\section{Stationary sizes of anode balls in a fed basket}

Balls of radius $R$ are added to an anode basket at a steady rate, and every exposed surface recedes at the same speed $v$. In the stationary state the radii are uniformly distributed between $0$ and $R$. The mean ball area is then $1/3$ and the mean ball volume $1/4$ of the fresh values, so the area per metal volume is $4/R$ instead of the fresh value $3/R$. A basket of two balls shows all of this in closed form.

\subsection{Premises and numbers}

A sulfur-activated nickel round is represented by a sphere with a fresh diameter of 20 mm, so $R=10$ mm. The premises are:
\begin{itemize}
\item all balls are added with the same radius $R$;
\item each ball stays a sphere, dissolves over its whole surface and leaves the basket when its radius reaches zero;
\item at any instant all surfaces recede at the same speed $v>0$, so that $dr/dt=-v$ for every ball.
\end{itemize}
By Faraday's law the third premise holds if the current density, the charge per dissolved atom and the molar volume of the metal are the same on all surfaces and all of the current dissolves metal. Until the section on fixed current, $v$ is also constant in time.

The model speed is an assumed $v=2.5$ nm/s. A ball then lives for
\begin{equation}
T=\frac{R}{v}=46.3\ \text{days}.
\label{eq:life}
\end{equation}
The fresh area and volume are
\begin{equation}
A_0=4\pi R^2=12.6\ \text{cm}^2,\qquad
V_0=\tfrac{4}{3}\pi R^3=4.19\ \text{cm}^3 ,
\end{equation}
and their quotient is $A_0/V_0=3/R=3$ cm$^{-1}$.

\subsection{The two-ball basket}

Add one fresh ball every $T/2$, that is, every 23.1 days. Start the clock just after a feeding, with one ball of radius $R$ and one of radius $R/2$. With the scaled time $x=vt/R$, the radii during the cycle $0\le x<1/2$ are
\begin{equation}
r_1=R(1-x),\qquad r_2=R\left(\tfrac12-x\right).
\label{eq:radii}
\end{equation}
At $x=1/2$ the smaller ball vanishes and the larger one has reached $R/2$. A fresh ball is added, and the starting state is restored. The cycle therefore repeats without change.

\paragraph{Distribution of radii.} Choose a moment at random in the cycle and then one of the two balls with equal probability. Because the radii fall linearly in time, $r_1$ is uniformly distributed between $R/2$ and $R$, and $r_2$ between $0$ and $R/2$. Each half of the interval has probability $1/2$ and length $R/2$, so the probability density is
\begin{equation}
p(r)=\frac{1}{R},\qquad 0<r<R .
\label{eq:uniform}
\end{equation}
Two balls thus give the uniform distribution exactly, as an average over the cycle.

\paragraph{Area and volume.} Let $a(x)$ be the mean area of the two balls divided by $A_0$, and $w(x)$ their mean volume divided by $V_0$. From \eqref{eq:radii},
\begin{align}
a(x)&=\tfrac12\left[(1-x)^2+\left(\tfrac12-x\right)^2\right]
=x^2-\tfrac32x+\tfrac58,\\
w(x)&=\tfrac12\left[(1-x)^3+\left(\tfrac12-x\right)^3\right]
=-x^3+\tfrac94x^2-\tfrac{15}{8}x+\tfrac{9}{16}.
\end{align}
The cycle has length $1/2$ in $x$, so the averages are
\begin{equation}
\bar a=2\int_0^{1/2}a\,dx=\frac13,\qquad
\bar w=2\int_0^{1/2}w\,dx=\frac14 .
\label{eq:means}
\end{equation}
The average area divided by the average volume is
\begin{equation}
\frac{\bar a A_0}{\bar w V_0}=\frac43\,\frac3R=\frac4R=4\ \text{cm}^{-1}.
\label{eq:four}
\end{equation}

The mean area and mean volume per ball, each divided by its fresh value, are plotted over one cycle of the two-ball basket, with horizontal lines at the cycle averages $\bar a$ and $\bar w$. Between feedings $a$ falls from 0.625 to 0.125 and $w$ from 0.562 to 0.0625, so each curve starts above its average and ends below it.

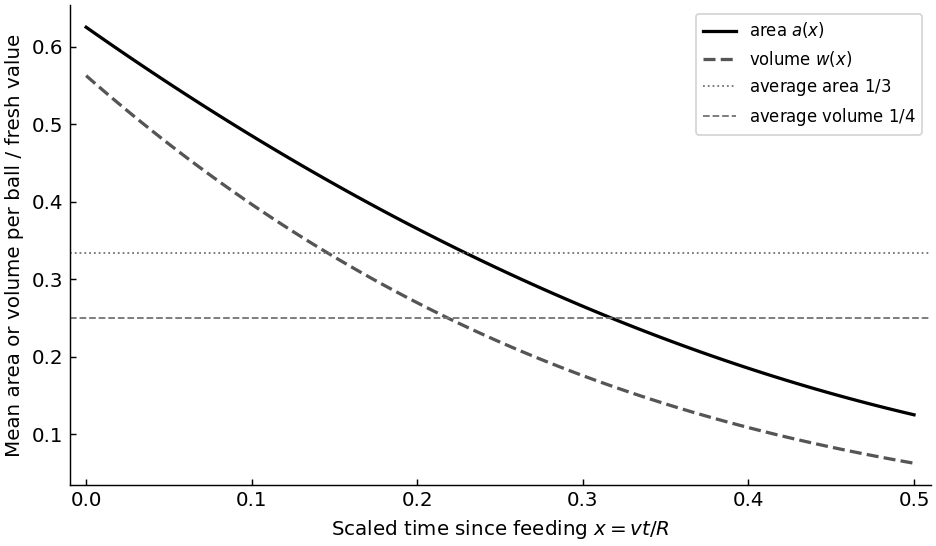

The totals for both balls at three moments, and their cycle averages, are as follows. The last entry of the bottom row is the quotient of the two averages beside it.

\begin{center}
\begin{tabular}{lcccc}
Moment & Radii (mm) & Area (cm$^2$) & Volume (cm$^3$) & Area/volume (cm$^{-1}$)\\
\hline
After feeding & 10, 5 & 15.7 & 4.71 & 3.33\\
Mid-cycle & 7.50, 2.50 & 7.85 & 1.83 & 4.29\\
Before feeding & 5, 0 & 3.14 & 0.524 & 6\\
Cycle average & & 8.38 & 2.09 & 4
\end{tabular}
\end{center}

\paragraph{The factor 1/3 as a metal balance.} The total volume $V$ and total area $S$ obey
\begin{equation}
\frac{dV}{dt}=-vS .
\label{eq:balance}
\end{equation}
In one cycle the basket must lose the one fresh ball that it receives. Hence $v\bar S\,T/2=V_0$, where $\bar S$ is the average total area. With $vT=R$ this gives $\bar S=2V_0/R=2A_0/3$, which is $A_0/3$ per ball.

\paragraph{The order of averaging.} The value $4/R$ is a quotient of averages. The average of the quotient $S/V$ is a different quantity. By \eqref{eq:balance}, $S/V=-(1/v)\,d(\ln V)/dt$, and $V$ falls from $9V_0/8$ to $V_0/8$ in a cycle. Therefore
\begin{equation}
\overline{\left(\frac SV\right)}=\frac{2}{vT}\ln 9=\frac{4\ln 3}{R}=4.39\ \text{cm}^{-1}.
\label{eq:ratio}
\end{equation}
This is larger than $4/R$, because $\ln 3>1$. With a single ball, replaced when it vanishes, $V$ falls to zero and the same logarithm diverges. Two is thus the smallest number of balls for which both averages are finite.

\subsection{The general statement}

Let $f(r,t)\,dr$ be the number of balls with radii between $r$ and $r+dr$, and let $\Phi$ be the number added per unit time. Balls move towards smaller $r$ at speed $v$, so conservation of their number requires
\begin{equation}
\frac{\partial f}{\partial t}-v\frac{\partial f}{\partial r}=0\quad(0<r<R),\qquad v f(R,t)=\Phi .
\label{eq:continuity}
\end{equation}
In the stationary state $\partial f/\partial r=0$, and the feed condition fixes the constant:
\begin{equation}
f=\frac{\Phi}{v},\qquad N=\int_0^R f\,dr=\frac{\Phi R}{v}=\Phi T .
\end{equation}
Division by $N$ gives the density $1/R$ of \eqref{eq:uniform}. The moments are
\begin{equation}
\langle r^m\rangle=\frac1R\int_0^R r^m\,dr=\frac{R^m}{m+1},
\end{equation}
so $m=2$ gives the factor $1/3$ for the area and $m=3$ the factor $1/4$ for the volume. These are the two-ball averages \eqref{eq:means}.

For a basket holding 240 balls, the required feed is $\Phi=N/T=5.18$ balls per day. The metal in it equals that of 60 fresh balls, while the area equals that of 80 fresh balls. At the same total current and the same metal volume, the mean current density on the stationary mixture is therefore $3/4$ of that on fresh balls.

\paragraph{Start from an empty basket.} If steady feeding begins at $t=0$, the oldest ball has radius $qR$ with $q=1-t/T$ for $0<t\le T$. The solution of \eqref{eq:continuity} is $f=\Phi/v$ for $qR<r<R$ and zero below. Integrating $r^2$ and $r^3$ over this range gives
\begin{equation}
\frac SV=\frac3R\,\frac{(1-q^3)/3}{(1-q^4)/4}
=\frac4R\,\frac{1+q+q^2}{(1+q)(1+q^2)} .
\label{eq:start}
\end{equation}
The value is $3/R$ in the limit $t\to0$, 3.73 cm$^{-1}$ at $t=T/2$, and $4/R$ at $t=T$. From then on the distribution is stationary.

\subsection{From two balls to many}

Now let one ball be added every $T/n$, with $n\ge2$. Just after a feeding the radii are $kR/n$ with $k=1,\dots,n$. The sums of squares and cubes give
\begin{equation}
a_{+}=\frac{(n+1)(2n+1)}{6n^2},\qquad w_{+}=\frac{(n+1)^2}{4n^2}.
\end{equation}
Just before the next feeding every radius is smaller by $R/n$, and
\begin{equation}
a_{-}=\frac{(n-1)(2n-1)}{6n^2},\qquad w_{-}=\frac{(n-1)^2}{4n^2}.
\end{equation}
Between feedings all radii fall, so the mean area lies between $a_-$ and $a_+$ and the mean volume between $w_-$ and $w_+$. As $n\to\infty$ both area bounds tend to $1/3$ and both volume bounds to $1/4$. In a large basket the factors thus hold at each instant, whereas the two-ball basket gives them as cycle averages.

The quotient $S/V$ just after and just before feeding is
\begin{equation}
\left(\frac SV\right)_{+}=\frac{2(2n+1)}{(n+1)R},\qquad
\left(\frac SV\right)_{-}=\frac{2(2n-1)}{(n-1)R},
\end{equation}
and the argument that led to \eqref{eq:ratio} gives its time average:
\begin{equation}
\overline{\left(\frac SV\right)}=\frac{2n}{R}\ln\frac{n+1}{n-1}
=\frac4R\left(1+\frac{1}{3n^2}+\frac{1}{5n^4}+\dots\right).
\end{equation}
In units of $1/R$ the values are:

\begin{center}
\begin{tabular}{cccc}
$n$ & After feeding & Before feeding & Time average of $S/V$\\
\hline
2 & 3.333 & 6.000 & 4.39445\\
4 & 3.600 & 4.667 & 4.08660\\
8 & 3.778 & 4.286 & 4.02103\\
240 & 3.992 & 4.008 & 4.00002
\end{tabular}
\end{center}

\subsection{Fixed current instead of fixed speed}

Suppose that the total current is held constant. Then $vS$ is constant, and $v$ rises as the total area falls between feedings. All surfaces still share the same speed at each instant. Add a fresh ball whenever the surfaces have receded by $R/n$ since the last feeding. The radii then pass through the same sequence as before, but at an uneven pace.

By \eqref{eq:balance} the total volume now falls linearly in time, so its time average is the midpoint of its two end values. Per ball,
\begin{equation}
\bar w_I=\frac{w_++w_-}{2}=\frac14\left(1+\frac1{n^2}\right).
\end{equation}
For two balls this is $5/16$ instead of $1/4$: the basket spends more time in the states with large area, which are also those with large volume. As $n\to\infty$ the difference vanishes, and the stationary mixture again has the mean volume $V_0/4$, the mean area $A_0/3$ and the area per metal volume $4/R$.